# A leaning wall: surface-energy-driven grain growth without the vertical-boundary assumption

## The law and the assumption

A columnar film of thickness $h$ has a matrix of grains with mean radius $r_0$. One grain of radius $r$ has lower-energy faces than the matrix: by $\Delta_t$ per area at the top surface and by $\Delta_b$ at the substrate interface. Both are taken as non-negative, and $\Delta G=\Delta_t+\Delta_b$. With grain-boundary energy $g$ per area and boundary mobility $M$ (speed per unit driving pressure), the growth law is

$$\frac{dr}{dt}=M\left(\frac{\Delta G}{h}+\frac{g}{r_0}-\frac{g}{r}\right).$$

The premises are a constant $r_0$, flat film faces, and values of $g$ and $M$ that do not depend on the boundary's orientation. One more premise is examined here: **the boundary is a vertical wall, so the grain is a cylinder.**

## Where the assumption enters

A matrix grain, treated as a cylinder, has side area $2\pi r_0h$, shared with its neighbours, and volume $\pi r_0^2h$. The matrix therefore stores boundary energy $g/r_0$ per volume, which the growing grain removes. Up to a constant, the energy of the system is

$$F(r)=2\pi rhg-\pi r^2\Delta G-\pi r^2h\,\frac{g}{r_0}.$$

Dividing $-dF/dr$ by the wall area $2\pi rh$ gives the bracket in the growth law.

The assumption enters twice. First, a single number $r$ describes the wall at every height. Second, the face energies, which act at the two edges of the wall, are spread evenly over its height as the pressure $\Delta G/h$.

> **Predict.** The face energies pull on the edges of the wall. If the wall is free to bend, does an edge that is pulled run ahead of the part of the wall next to it, or lag behind?

An edge that is pulled runs ahead of the part of the wall next to it. To find the tilt there, let $z$ run from 0 at the substrate to $h$ at the top, and let $\varphi(z)$ be the angle between the wall and the film normal, positive where the grain widens upwards.

Shift the top edge outwards by $\delta x$. Per length of edge, this releases face energy $\Delta_t\,\delta x$ and costs wall energy $g\sin\varphi\,\delta x$. Assume that the edges have no drag of their own, so that these two balance at all times. The same argument holds at the bottom, with the opposite sense of tilt:

$$\sin\varphi(h)=\frac{\Delta_t}{g}\equiv a,\qquad \sin\varphi(0)=-\frac{\Delta_b}{g}\equiv-b .$$

A vertical wall has $\varphi=0$ throughout. It meets both conditions only if $\Delta_t=\Delta_b=0$, which removes the surface-energy drive itself. From here on, $a$ and $b$ are less than 1 and not both zero.

## The equation for a bent wall

Take the large-$r$ limit, where $g/r$ vanishes and the original law gives the constant speed

$$v_0=M\left(\frac{\Delta G}{h}+P\right),\qquad P=\frac{g}{r_0}.$$

Look for a bent wall that moves outwards at a constant speed $v$ without changing shape. Three facts are needed:

- The speed along the wall's normal is $v\cos\varphi$.
- The curvature of the profile is $\cos\varphi\,d\varphi/dz$, because an element of wall has length $dz/\cos\varphi$.
- The local driving pressure is $P$ plus $g$ times that curvature.

Setting normal speed equal to $M$ times pressure gives

$$v\cos\varphi=M\left(P+g\cos\varphi\,\frac{d\varphi}{dz}\right).$$

> **Predict.** The bent wall has more area than the vertical one. Does it travel faster or slower than $v_0$?

Integrate the equation over the thickness. The curvature term integrates to $g[\sin\varphi(h)-\sin\varphi(0)]$, which the edge conditions turn into $\Delta_t+\Delta_b=\Delta G$. Hence

$$v\,h\,\langle\cos\varphi\rangle=M(Ph+\Delta G),\qquad\text{so}\qquad v=\frac{v_0}{\langle\cos\varphi\rangle},$$

where the brackets denote the average over $z$. Since $\cos\varphi<1$ wherever the wall leans, **the bent wall is faster**.

The energy budget shows why. Per length of wall, the energy released per unit time is $(\Delta G+Ph)v$. The energy dissipated per unit time is the squared normal speed divided by $M$, integrated along the wall:

$$\int_0^h\frac{(v\cos\varphi)^2}{M}\,\frac{dz}{\cos\varphi}=\frac{v^2h}{M}\langle\cos\varphi\rangle .$$

The lean lowers the squared normal speed by two factors of $\cos\varphi$ and lengthens the wall by one. At a given $v$ the net dissipation is lower, so the same drive supports a higher speed.

## The first correction

Now let $a$ and $b$ be small, at a fixed ratio to each other and a fixed $h/r_0$.

> **Predict.** To leading order, how does the angle $\varphi$ vary between the bottom and the top?

Divide the wall equation by $M\cos\varphi$:

$$\frac{v}{M}=\frac{P}{\cos\varphi}+g\frac{d\varphi}{dz}.$$

To leading order $1/\cos\varphi=1$, so $d\varphi/dz$ is constant. The angle rises linearly from $-b$ to $a$, and its mean square is

$$\langle\varphi^2\rangle=\frac{1}{a+b}\int_{-b}^{a}\varphi^2\,d\varphi=\frac{a^3+b^3}{3(a+b)}=\frac{a^2-ab+b^2}{3}.$$

With $1/\langle\cos\varphi\rangle\approx1+\tfrac12\langle\varphi^2\rangle$, the corrected speed is

$$\boxed{\,v\approx M\left(\frac{\Delta G}{h}+\frac{g}{r_0}\right)(1+Q),\qquad Q=\frac{\Delta_t^2-\Delta_t\Delta_b+\Delta_b^2}{6g^2}\,}$$

The correction is of second order in the energy differences. It multiplies the whole drive, including the matrix term.

**Check a special case.** If $r_0\to\infty$, then $P=0$ and $d\varphi/dz$ is constant at any tilt. The wall equation then gives

$$v=\frac{Mg}{h}(\arcsin a+\arcsin b).$$

Since $\arcsin x=x+x^3/6+\dots$, dividing by $v_0=Mg(a+b)/h$ gives $1+(a^3+b^3)/[6(a+b)]$ to this order, which is $1+Q$ again.

> **Predict.** Keep $\Delta G$ fixed and move energy difference from one face to the other. The original law does not change. Does the corrected one?

It does, because

$$Q=\frac{(a+b)^2-3ab}{6}.$$

An equal split gives $Q=(a+b)^2/24$. Putting the whole difference on one face gives $(a+b)^2/6$, four times as much.

## How large it is for a (110) grain in a thin W film

Treat the film as a model: a columnar metal film in which a grain with its (110) plane parallel to the film is assumed to have the lower energy at both faces. The energies below are assumed too, so the results belong to this model and are not measured properties of tungsten.

- Thickness $h$ = 20 nm and matrix radius $r_0$ = 40 nm, both given.
- Assumed boundary energy $g$ = 1.0 J/m².
- Assumed face-energy differences $\Delta_t$ = 0.4 J/m² and $\Delta_b$ = 0.1 J/m².

The drive at large $r$ is $\Delta G/h+g/r_0$ = 50 J/cm³. The edge conditions tilt the wall by 23.6° at the top and 5.74° at the bottom. The first correction raises the speed by $Q$ = 2.17 %. The mobility cancels from this relative change.

To test the expansion, solve the wall equation without it. Separating variables and requiring the profile to span the thickness gives one equation for $w=vh/(Mg)$:

$$\int_{-\arcsin b}^{\arcsin a}\frac{d\varphi}{w-(h/r_0)/\cos\varphi}=1 .$$

The original law corresponds to $w_0=a+b+h/r_0$. The table compares $Q$ with the full relative change $w/w_0-1$, also for two other assumed values of $\Delta_t$, with all else unchanged.

| $\Delta_t$ (J/m²) | First correction $Q$ (%) | Full wall equation (%) |
|---|---|---|
| 0.2 | 0.500 | 0.514 |
| 0.4 | 2.17 | 2.41 |
| 0.8 | 9.50 | 15.7 |

In all three rows the first correction lies below the full change.

The plot below shows both relative changes as $\Delta_t$ varies, with $h$ = 20 nm, $r_0$ = 40 nm, $g$ = 1.0 J/m² and $\Delta_b$ = 0.1 J/m² held fixed. The curves nearly coincide at small $\Delta_t$, and the full change pulls away steeply as $\Delta_t$ approaches $g$.

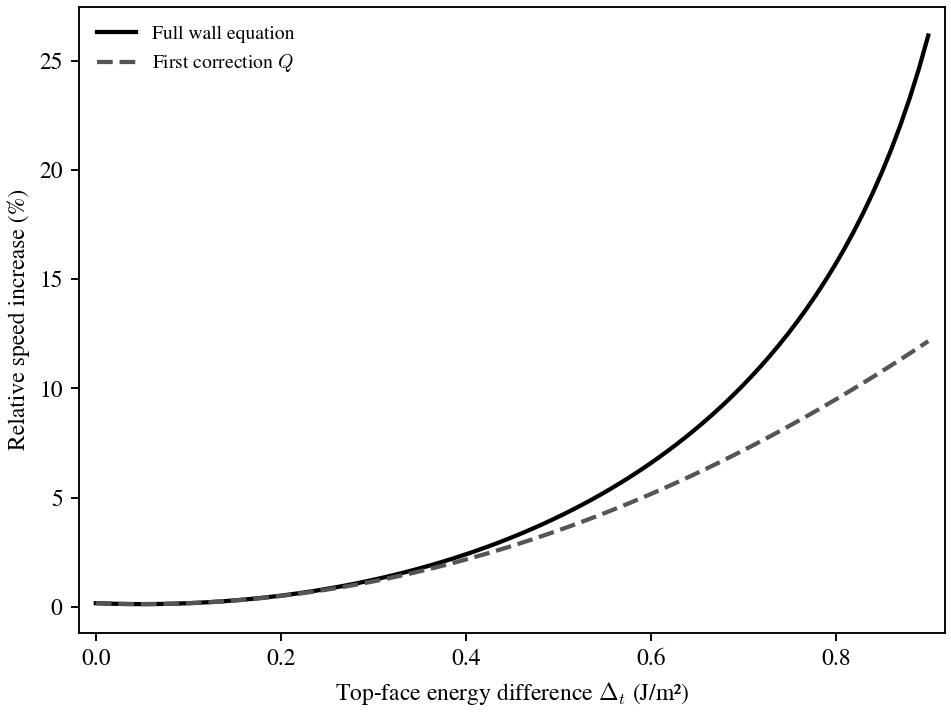

The split between the faces matters too. For the middle row's $\Delta G$, an equal split would give $Q$ = 1.04 %, and a difference at the top face alone would give 4.17 %.

## What happens to the critical radius

The original law also has a radius at which the grain stands still. Its correction is derived here with the matrix term removed, $r_0\to\infty$, where the original value is

$$r_c=\frac{gh}{\Delta G}=\frac{h}{a+b}.$$

> **Predict.** Bending raises the speed at large $r$. Does it raise or lower the standstill radius?

At standstill with $P=0$, the inward pull of the grain's round outline must cancel the outward pull of the bent profile at every height:

$$\frac{r''}{1+r'^2}=\frac1r ,\qquad\text{solved by}\qquad r(z)=c\cosh\frac{z-z_0}{c}.$$

Here primes denote derivatives in $z$, $c$ is the waist radius and $z_0$ the waist height. Since $r'=\tan\varphi$, this profile has $\sin\varphi=\tanh[(z-z_0)/c]$. The edge conditions then give

$$h=c\,(\operatorname{artanh}a+\operatorname{artanh}b).$$

Averaging $r(z)$ over the thickness, and using $\sinh(\operatorname{artanh}x)=x/\sqrt{1-x^2}$, gives the mean standstill radius

$$\bar r_c=h\,\frac{a/\sqrt{1-a^2}+b/\sqrt{1-b^2}}{(\operatorname{artanh}a+\operatorname{artanh}b)^2}.$$

Write $T=a^2-ab+b^2=6Q$. For small $a$ and $b$ the numerator is $(a+b)(1+T/2)$ and the denominator is $(a+b)^2(1+2T/3)$, each to second relative order. Therefore

$$\bar r_c\approx r_c\left(1-\frac T6\right)=r_c(1-Q).$$

To this order, bending **lowers** the standstill radius by the same fraction by which it raises the speed. For the model film with the matrix term removed, the vertical wall gives $r_c$ = 40 nm, and the bent wall gives $\bar r_c$ = 39.1 nm.

## Test yourself

**Question.** Let $r_0\to\infty$ and $\Delta_b=0$. By what factor does the bent wall outrun the vertical one at large $r$ as $\Delta_t$ approaches $g$ from below?

**Answer.** The ratio of speeds is $\arcsin(a)/a$, which tends to $\pi/2$ as $a\to1$. The first correction alone would give $7/6$. For $\Delta_t>g$ no angle satisfies $\sin\varphi(h)=\Delta_t/g$, so the edge balance used here has no solution.